# Spin waves in the two-dimensional XY model: comments on the power laws

**The claim.** For angles with energy $H=\frac J2\int(\nabla\theta)^2\,d^2r$ and $\eta=k_{\rm B}T/(2\pi J)$, three statements are proved. For integer $n$, $\langle e^{in(\theta(\mathbf r)-\theta(0))}\rangle$ is proportional to $(r/a)^{-n^2\eta}$ at large $r$. The magnetisation of $N$ spins is $M\simeq(cN)^{-k_{\rm B}T/(8\pi J)}$. The susceptibility grows as $L^{2-\eta}$ when $\eta<2$.

## Comment 1. Which model is being solved?

Take a square array of superconducting islands with spacing $a$, $\ell\times\ell$ sites, $N=\ell^2$, $L=\ell a$ and periodic boundaries. A junction with current $I_c\sin\varphi$ at phase difference $\varphi$ has energy $-J\cos\varphi$, where $J=\hbar I_c/(2e)$. The premises are:

- The phases are classical; charging energy is left out.
- The applied magnetic field is zero and the fields of the currents are left out, so $\varphi=\theta_i-\theta_j$.
- The cosine is replaced by its expansion to second order, and the $\theta_i$ are single-valued real numbers. This removes vortices.

Up to a constant,
$$H=\frac J2\sum_{\langle ij\rangle}(\theta_i-\theta_j)^2 .$$
For slowly varying $\theta$, a bond along $x$ gives $a^2(\partial_x\theta)^2$ and the site sum becomes $\int d^2r/a^2$. The factors $a^2$ cancel, which returns the continuum energy with the same $J$.

## Comment 2. What happens to the uniform mode?

Write $\mathbf r=a\mathbf m$ and $\theta_{\mathbf m}=N^{-1/2}\sum_{\mathbf q}\theta_{\mathbf q}e^{i\mathbf q\cdot\mathbf m}$, with $q_{1,2}$ integer multiples of $2\pi/\ell$. A bond in direction 1 contributes $|e^{iq_1}-1|^2=2-2\cos q_1$, so
$$H=\frac J2\sum_{\mathbf q}K(\mathbf q)|\theta_{\mathbf q}|^2,\qquad K=4-2\cos q_1-2\cos q_2 .$$
Equipartition gives $\langle|\theta_{\mathbf q}|^2\rangle=k_{\rm B}T/(JK)$ for $\mathbf q\ne0$. The pair $\pm\mathbf q$ has energy $JK|\theta_{\mathbf q}|^2$ and two real components, each with variance $k_{\rm B}T/(2JK)$; their sum is the stated value.

The uniform mode has $K=0$. It costs no energy and is integrated over one period $2\pi$. Phase differences do not contain it, so
$$\langle(\theta_{\mathbf m}-\theta_0)^2\rangle=\frac{2k_{\rm B}T}{J}\,g_N(\mathbf m),\qquad g_N(\mathbf m)=\frac1N\sum_{\mathbf q\neq0}\frac{1-\cos\mathbf q\cdot\mathbf m}{K(\mathbf q)} .$$
The difference is a Gaussian variable $X$ of zero mean, for which $\langle e^{inX}\rangle=e^{-n^2\langle X^2\rangle/2}$. Hence, with $k_{\rm B}T/J=2\pi\eta$,
$$C_n(\mathbf m)=\langle e^{in(\theta_{\mathbf m}-\theta_0)}\rangle=e^{-2\pi\eta n^2g_N(\mathbf m)} .$$

## Comment 3. Why a logarithm, and why the same one in every direction?

Since $1-\cos\mathbf q\cdot\mathbf m\le q^2m^2/2$ and $K\ge4q^2/\pi^2$ in the zone $|q_{1,2}|\le\pi$, the summand is bounded. As $N\to\infty$ at fixed $\mathbf m$, the sum therefore becomes
$$g(\mathbf m)=\int\frac{d^2q}{(2\pi)^2}\,\frac{1-\cos\mathbf q\cdot\mathbf m}{K(\mathbf q)} .$$

Near the origin $K=q^2-(q_1^4+q_2^4)/12+\dots$, so $1/K-1/q^2$ is bounded in the zone. By the Riemann–Lebesgue lemma its contribution tends to a constant as $m=|\mathbf m|\to\infty$. The same lemma covers $1/q^2$ in the corners outside the disc $q\le\pi$. The disc itself gives
$$\frac1{2\pi}\int_0^{\pi}\frac{1-J_0(qm)}{q}\,dq=\frac1{2\pi}\int_0^{\pi m}\frac{1-J_0(t)}{t}\,dt=\frac{\ln m}{2\pi}+\text{const}+o(1),$$
where $J_0$ is the Bessel function, because $\int_1^\infty J_0(t)\,dt/t$ converges. Neither the logarithm nor the constant depends on direction. The constant can thus be found along a lattice axis.

## Comment 4. Where does the lattice constant enter?

Use the Fourier series, valid for $\kappa>0$,
$$\frac1{2\cosh\kappa-2\cos y}=\frac1{2\sinh\kappa}\sum_{j=-\infty}^{\infty}e^{-\kappa|j|}e^{ijy}.$$
Set $y=q_2$, $x=q_1>0$ and $\cosh\kappa=2-\cos x$. Then $\sinh(\kappa/2)=s$ with $s=\sin(x/2)$, and $2\sinh\kappa=4s\sqrt{1+s^2}$. Averaging over $y$ keeps $j=0$. For $\mathbf m=(m,0)$,
$$g(m,0)=\frac1{4\pi}\int_0^\pi F(x)(1-\cos mx)\,dx,\qquad F(x)=\frac1{s\sqrt{1+s^2}} .$$
Split $F=2/x+u(x)$, where $u$ is bounded. The first part gives
$$\int_0^\pi\frac{2(1-\cos mx)}x\,dx=2[\gamma+\ln(\pi m)]+o(1),$$
with $\gamma$ Euler's constant. The second tends to $\int_0^\pi u\,dx$. To evaluate it, note
$$\frac{d}{dx}\,2\,\mathrm{artanh}\frac{\cos(x/2)}{\sqrt{1+s^2}}=-F(x).$$
At $x=\pi$ the artanh vanishes. At $x=\varepsilon$ its argument is $1-\varepsilon^2/4+\dots$, so $\int_\varepsilon^\pi F\,dx=\ln(8/\varepsilon^2)+o(1)$. Subtracting $2\ln(\pi/\varepsilon)$ leaves
$$\int_0^\pi u\,dx=3\ln2-2\ln\pi .$$
The terms in $\ln\pi$ cancel:
$$g(\mathbf m)=\frac1{2\pi}\left[\ln m+\gamma+\tfrac32\ln2\right]+o(1).$$
Inserting this in $C_n$ gives the first result, with its prefactor:
$$C_n(\mathbf r)\simeq\left(\frac r{r_0}\right)^{-n^2\eta},\qquad r_0=\frac{a\,e^{-\gamma}}{2\sqrt2}.$$
The factor $n^2$ comes from the Gaussian average. The lattice affects the prefactor through $r_0$, while the exponent contains $k_{\rm B}T/J$ alone.

## Comment 5. How can a finite array have a magnetisation?

Integration over the uniform mode gives $\langle\cos\theta_{\mathbf m}\rangle=0$. Measure the order relative to the mean phase $\bar\theta=N^{-1}\sum_{\mathbf m}\theta_{\mathbf m}$ instead:
$$M=\Big\langle\frac1N\sum_{\mathbf m}\cos(\theta_{\mathbf m}-\bar\theta)\Big\rangle=e^{-\pi\eta G_N},\qquad G_N=\frac1N\sum_{\mathbf q\ne0}\frac1{K(\mathbf q)} .$$
Here $\langle(\theta_{\mathbf m}-\bar\theta)^2\rangle=2\pi\eta G_N$ by Comment 2.

To find $G_N$, sum over $q_2$ first. Averaging the Fourier series over $y=2\pi q/\ell$ with $q=0,\dots,\ell-1$ keeps those $j$ that are multiples of $\ell$:
$$\frac1\ell\sum_{q=0}^{\ell-1}\frac1{2\cosh\kappa-2\cos(2\pi q/\ell)}=\frac{\coth(\ell\kappa/2)}{2\sinh\kappa}.$$

*Row $q_1=0$.* Multiply by $\ell$, subtract the term $q=0$ and let $\kappa\to0$. The two parts are $1/\kappa^2+\ell^2/12-1/6$ and $1/\kappa^2-1/12$. The difference is $(\ell^2-1)/12$, so this row adds $(1-1/N)/12$ to $G_N$.

*Rows $q_1=x_p=2\pi p/\ell$, $p=1,\dots,\ell-1$.* Let $\kappa_p$ be the corresponding $\kappa$, and write $\coth(\ell\kappa_p/2)=1+2/(e^{\ell\kappa_p}-1)$. Since $p$ and $\ell-p$ contribute equally, take twice the sum over $p<\ell/2$; for even $\ell$ the middle row adds a term of order $1/\ell$. With $1/(2\sinh\kappa_p)=F(x_p)/4$ and $F=2/x+u$, the unit part gives
$$\frac1{2\pi}\left[\ln\frac\ell2+\gamma\right]+\frac1{4\pi}\int_0^\pi u\,dx+o(1)=\frac1{2\pi}\left[\ln\ell+\gamma+\tfrac12\ln2-\ln\pi\right]+o(1).$$

In the remaining part, $\ell\kappa_p\to2\pi p$ at fixed $p$. The limit may be taken term by term: $\mathrm{arsinh}$ is concave on $[0,1]$ and $\mathrm{arsinh}\,1>3/4$, so $\ell\kappa_p\ge3p$, while $2\sinh\kappa_p\ge8p/\ell$. The terms are thus bounded by a summable sequence. The result is
$$\frac1\pi\sum_{p\ge1}\frac1{p(e^{2\pi p}-1)}=-\frac1\pi\ln\prod_{j\ge1}(1-e^{-2\pi j})=-\frac1{12}-\frac1\pi\ln\frac{\Gamma(1/4)}{2\pi^{3/4}} .$$
The last step uses the known value of the Dedekind eta function at argument $i$.

The terms $\pm1/12$ cancel in the total, leaving
$$G_N=\frac{\ln(cN)}{4\pi}+o(1),\qquad c=\frac{32\pi e^{2\gamma}}{\Gamma(1/4)^4}.$$
Numerically $c=$ 1.8456. Therefore
$$M\simeq(cN)^{-\eta/4}=(cN)^{-k_{\rm B}T/(8\pi J)} .$$
At every $T>0$ this tends to zero as $N\to\infty$. The constant $c$ belongs to the square array with periodic boundaries.

## Comment 6. May the infinite-array correlation be summed up to $L$?

The finite array has its own correlation function, so the exponent needs a proof. Add a probe energy $-f\sum_{\mathbf m}\cos\theta_{\mathbf m}$ and define $\chi=N^{-1}\partial\langle\sum_{\mathbf m}\cos\theta_{\mathbf m}\rangle/\partial f$ at $f=0$. The mean of $\cos\theta$ vanishes there, and so does the mean of $\cos(\theta_{\mathbf m}+\theta_{\mathbf m'})$. Thus
$$\chi=\frac1{2k_{\rm B}T}\sum_{\mathbf m}C_1(\mathbf m).$$
Write $g_N=G_N-D_N$ with $D_N(\mathbf m)=N^{-1}\sum_{\mathbf q\ne0}\cos(\mathbf q\cdot\mathbf m)/K$. Since $e^{-2\pi\eta G_N}=M^2$,
$$\chi=\frac{NM^2}{2k_{\rm B}T}\,A_N,\qquad A_N=\frac1N\sum_{\mathbf m}e^{2\pi\eta D_N(\mathbf m)} .$$

*Lower bound.* The site sum of $D_N$ is zero, so Jensen's inequality gives $A_N\ge1$.

*Upper bound.* Choose coordinates between $-\ell/2$ and $\ell/2$, let $\mu$ be the larger of $|m_1|,|m_2|$, and call its direction 2. For $\mu\ge1$ the Fourier series gives
$$D_N\le\frac1{12}+\frac1\ell\sum_{p=1}^{\ell-1}\frac{\cosh[\kappa_p(\ell/2-\mu)]}{2\sinh\kappa_p\,\sinh(\kappa_p\ell/2)} .$$
The ratio $\cosh[\kappa_p(\ell/2-\mu)]/\sinh(\kappa_p\ell/2)$ is at most $e^{-\kappa_p\mu}+2e^{-\kappa_p\ell/2}/(1-e^{-\kappa_p\ell})$. By the bounds of Comment 5, the second term adds at most a constant to $D_N$. So does the bounded part $u$ of $F$. What remains is at most
$$\frac1{2\pi}\sum_{p\ge1}\frac{e^{-3p\mu/\ell}}p=-\frac1{2\pi}\ln(1-e^{-3\mu/\ell})\le\frac1{2\pi}\ln\frac\ell\mu+\text{const}.$$
Hence $e^{2\pi\eta D_N}\le B(\ell/\mu)^\eta$ with $B$ independent of $N$. At most $8\mu$ sites share a value of $\mu$, so the sites with $\mu\ge1$ add at most $8B\,\ell^{\eta-2}\sum_{\mu\le\ell/2}\mu^{1-\eta}$ to $A_N$. This is bounded for $\eta<2$. The site $\mathbf m=0$ adds $1/(NM^2)$, which tends to zero for $\eta<2$.

So $\chi$ lies between two constant multiples of $NM^2$, and $NM^2\propto N^{1-\eta/2}$:
$$\chi\propto L^{2-\eta}\qquad(\eta<2)$$
in the sense of these two bounds, at fixed $T$ and $a$.

## Comment 7. What does "throughout the phase" require?

In the harmonic model the condition $\eta<2$ reads $k_{\rm B}T<4\pi J$. For the cosine model with vortices, Kosterlitz–Thouless theory gives a harmonic long-distance energy below the transition, with a renormalised stiffness $J_{\rm R}$ in place of $J$. The Nelson–Kosterlitz relation gives $J_{\rm R}>2k_{\rm B}T/\pi$ there. Then
$$\eta_{\rm R}=\frac{k_{\rm B}T}{2\pi J_{\rm R}}<\frac14 ,$$
so the condition holds at each temperature $T>0$ of the phase, and the susceptibility exponent is $2-\eta_{\rm R}$.

## Comment 8. Numbers for a square Nb junction array in zero field

Take a model array of Nb islands, assumed superconducting, with 40 sites per side and periodic boundaries, at 4.2 K. The coupling is assumed to be $J=$ 1 meV, which corresponds to $I_c=2eJ/\hbar=$ 4.87 × 10⁻⁷ A per junction. The harmonic energy is used with this $J$.

The ratio $k_{\rm B}T/J$ is 0.362, and $\eta=$ 0.0576. By symmetry $g(1,0)=g(0,1)$, and their sum is $1/2$ because the two numerators add to $K/2$. In the infinite array the mean square phase difference on a bond is therefore $k_{\rm B}T/(2J)$, with root 0.425 rad.

| Quantity | Formula | Value |
|---|---|---|
| Correlation at 20 spacings, infinite array, $n=1$ | $(r/r_0)^{-\eta}$ | 0.767 |
| Same distance, $n=2$ | $(r/r_0)^{-4\eta}$ | 0.345 |
| Magnetisation of the finite array | $(cN)^{-\eta/4}$ | 0.891 |
| Susceptibility exponent | $2-\eta$ | 1.94 |

The model array thus has a finite magnetisation at this size, while the same formula gives zero in the limit of infinite size.

The magnetisation $M\simeq(cN)^{-\eta/4}$ is plotted against the number $\ell$ of sites per side at 2.1, 4.2 and 8.4 K, with $J=$ 1 meV held fixed. It falls slowly with size, and faster at higher temperature. At 4.2 K it is still 0.51 at the right-hand edge, where $\ell=$ 1 × 10¹⁰.

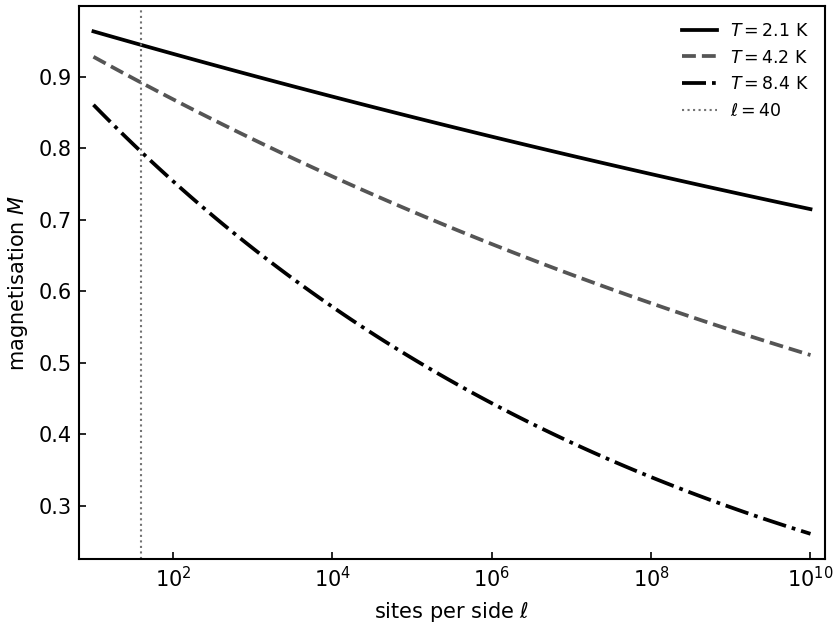

